Dear colleague,

Two neighbouring fins that are drawn together by a rinse liquid separate again after drying if their elastic energy can peel the dry contact open up to the tips. The problem below turns this statement into a limit on the adhesion energy and applies it to oxide-covered silicon fins with hydroxyl bonding.

\section*{Problem}

An isolated pair of long silicon fins has height $H=70$ nm, width $W=8$ nm and gap $d=16$ nm. The fins run along $[010]$, their height is along $[001]$ and their width along $[100]$. The compiled elastic constants of silicon are $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018).

The rinse is a model liquid with assumed surface tension $\gamma=0.07$ N/m and assumed contact angle $\theta=0$. The facing oxide surfaces form an assumed $n=4$ hydroxyl pairs per nm$^2$ of contact. Separating a hydrogen-bonded pair costs an assumed $\varepsilon_h=0.25$ eV. During drying a fraction $f$ of the pairs may condense,
\begin{equation}
\mathrm{Si{-}OH}+\mathrm{HO{-}Si}\rightarrow\mathrm{Si{-}O{-}Si}+\mathrm{H_2O},
\end{equation}
and breaking the resulting bridge costs an assumed $\varepsilon_b=4$ eV.

(a) Does the pair collapse in the liquid? (b) Does it recover after drying if $f=0$? (c) Which $f$ makes the collapse permanent? (d) Which surface tension would have avoided the collapse?

\section*{Premises}

The fins are slender elastic plates with rigidly clamped feet and small slopes. The oxide enters through its surface chemistry and adds no stiffness. The liquid fills the gap up to the tips, the outer faces are dry, and the pair bends symmetrically. The load is the capillary pressure difference; forces at the contact line are left out. In the dry state, $G$ is the energy needed to separate unit area of contact, with both faces counted together. Peeling is quasistatic and without thermal activation, and a contact that has shrunk to the tip edges carries no tension.

\section*{Solution}

\textbf{Stiffness.} Bending strains the fin along its height. The stress across the width is zero, and so is the strain along the fin. The first condition gives $\epsilon_{xx}=-(C_{12}/C_{11})\epsilon_{zz}$, with $x$ across the width and $z$ along the height. Hence $\sigma_{zz}=E'\epsilon_{zz}$ with
\begin{equation}
E'=C_{11}-\frac{C_{12}^2}{C_{11}}=141\ \mathrm{GPa}.
\end{equation}
Per unit length of fin, the bending stiffness is $B=E'W^3/12$.

\textbf{Wet pull-in.} If each tip moves inward by $\delta$, the tip gap is $d-2\delta$. With the walls treated as locally parallel, the meniscus there sets the pressure difference
\begin{equation}
p=\frac{2\gamma\cos\theta}{d-2\delta}.
\end{equation}
A uniform pressure $p$ deflects the tip of a clamped plate by $pH^4/(8B)=3pH^4/(2E'W^3)$. Equilibrium therefore requires
\begin{equation}
\delta(d-2\delta)=\frac{3\gamma\cos\theta\,H^4}{E'W^3}.
\end{equation}
The left side has its maximum $d^2/8$ at $\delta=d/4$. An open equilibrium ceases to exist above the height $H_c$ given by
\begin{equation}
H_c^4=\frac{E'W^3d^2}{24\,\gamma\cos\theta}.
\end{equation}
For $H>H_c$ the capillary load exceeds the elastic resistance at every open gap, so the tips move inward until they touch.

With the data,
\begin{equation}
H_c=\left[\frac{(141\ \mathrm{GPa})(8\ \mathrm{nm})^3(16\ \mathrm{nm})^2}{24\,(0.07\ \mathrm{N/m})\cos\theta}\right]^{1/4}=57.6\ \mathrm{nm}.
\end{equation}
The fins are taller than this. Answer (a): the pair collapses.

\textbf{Dry contact.} Suppose that drying leaves the fins flat against each other from height $s$ up to the tips. Each fin is then displaced by $d/2$ at $z=s$, with zero slope at both the foot and $s$. The free part carries no distributed load, so its shape is the cubic
\begin{equation}
v(z)=\frac d2\left(\frac{3z^2}{s^2}-\frac{2z^3}{s^3}\right).
\end{equation}
The bending energy of both fins, per unit length, is
\begin{equation}
2\int_0^s\frac B2\,(v'')^2\,dz=\frac{3Bd^2}{s^3}=\frac{E'W^3d^2}{4s^3}.
\end{equation}
Measured from separated surfaces, the contact contributes $-G(H-s)$. The total energy and its slope are
\begin{equation}
U(s)=\frac{E'W^3d^2}{4s^3}-G(H-s),\qquad
\frac{dU}{ds}=G-\frac{3E'W^3d^2}{4s^4}.
\end{equation}
The slope vanishes at $s=H_s$, where
\begin{equation}
H_s^4=\frac{3E'W^3d^2}{4G}.
\end{equation}
It is negative below $H_s$ and positive above, so this point is a minimum. If $H>H_s$, the peel front rests at $H_s$ and a flat contact of length $H-H_s$ persists. If $H<H_s$, the energy falls all the way to $s=H$; the front runs to the tips, the edges part and the fins straighten.

Dividing the two results gives
\begin{equation}
\frac{H_s^4}{H_c^4}=\frac{18\,\gamma\cos\theta}{G}.
\end{equation}
Fins exactly at their wet pull-in height thus recover if $G<18\gamma\cos\theta$, here $1.26$ J/m$^2$. Taller fins face a stricter limit, because $H<H_s$ means
\begin{equation}
G<G_*=\frac{3E'W^3d^2}{4H^4}=18\,\gamma\cos\theta\left(\frac{H_c}{H}\right)^4 .
\end{equation}
For the given pair, $G_*=0.577$ J/m$^2$.

\textbf{Hydrogen bonds.} Without condensation,
\begin{equation}
G_h=n\varepsilon_h=(4\ \mathrm{nm^{-2}})(0.25\ \mathrm{eV})=0.160\ \mathrm{J/m^2},
\end{equation}
which is below $G_*$. The corresponding $H_s=96.4$ nm exceeds the fin height. Answer (b): the pair springs back.

\textbf{Siloxane bridges.} With uniformly distributed bridges and additive bond energies,
\begin{equation}
G(f)=n\left[(1-f)\varepsilon_h+f\varepsilon_b\right].
\end{equation}
Setting $G(f_*)=G_*$ yields
\begin{equation}
f_*=\frac{G_*/n-\varepsilon_h}{\varepsilon_b-\varepsilon_h}
=\frac{0.901\ \mathrm{eV}-0.25\ \mathrm{eV}}{4\ \mathrm{eV}-0.25\ \mathrm{eV}}=0.173.
\end{equation}
Answer (c): a flat contact persists once more than $17.3$ per cent of the pairs have condensed. For fins exactly at $H_c$, the same calculation with $18\gamma\cos\theta$ in place of $G_*$ gives $45.8$ per cent.

How much condensation can a collapsed pair tolerate if its fins are made taller? The curve shows $100f_*$ against $H$ at fixed $W=8$ nm and $d=16$ nm, with $n$, $\varepsilon_h$, $\varepsilon_b$ and the rinse as assumed above; to the right of $H_c$ the pair collapses in the liquid, and after drying it recovers below the curve but keeps a flat contact above it. The tolerated share falls steeply with height, from 45.8 per cent at $H_c$ to 17.3 per cent for the given pair, and approaches zero near $H=96.4$ nm, where hydrogen bonds alone suffice to hold the fins together.

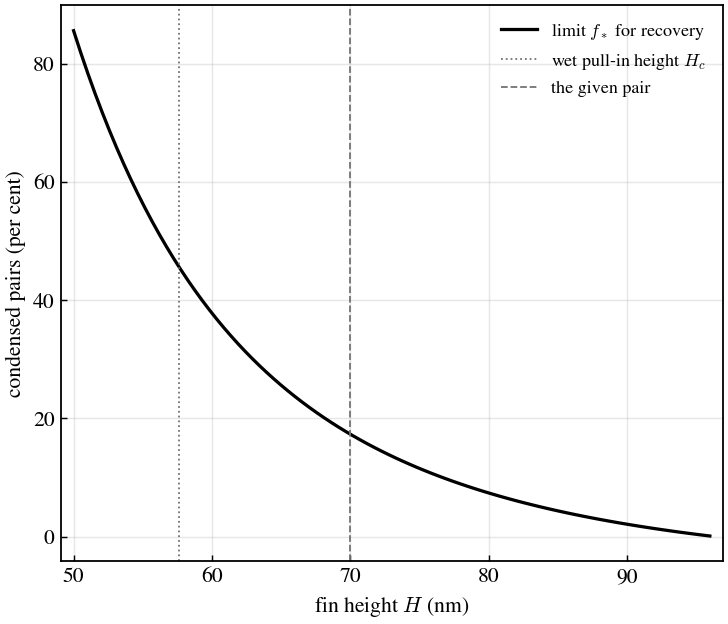

\textbf{Another rinse.} An open wet equilibrium exists at height $H$ if $H<H_c$, that is, if
\begin{equation}
\gamma\cos\theta<\frac{E'W^3d^2}{24H^4}=\frac{G_*}{18}=0.0321\ \mathrm{N/m}.
\end{equation}
Answer (d): at the same contact angle, a surface tension below this value leaves the initially upright pair open when the load is applied slowly.

The two remedies act on different steps. For fixed fins $G_*$ does not contain $\gamma$: at fixed $G$, a change of liquid alters whether the pair collapses, but not whether a dry flat contact can persist. Recovery after collapse is controlled by $G$, and in this model by how many hydroxyl pairs become siloxane bridges before the peel front reaches them. The numerical limits are those of the model with its assumed liquid and bond parameters.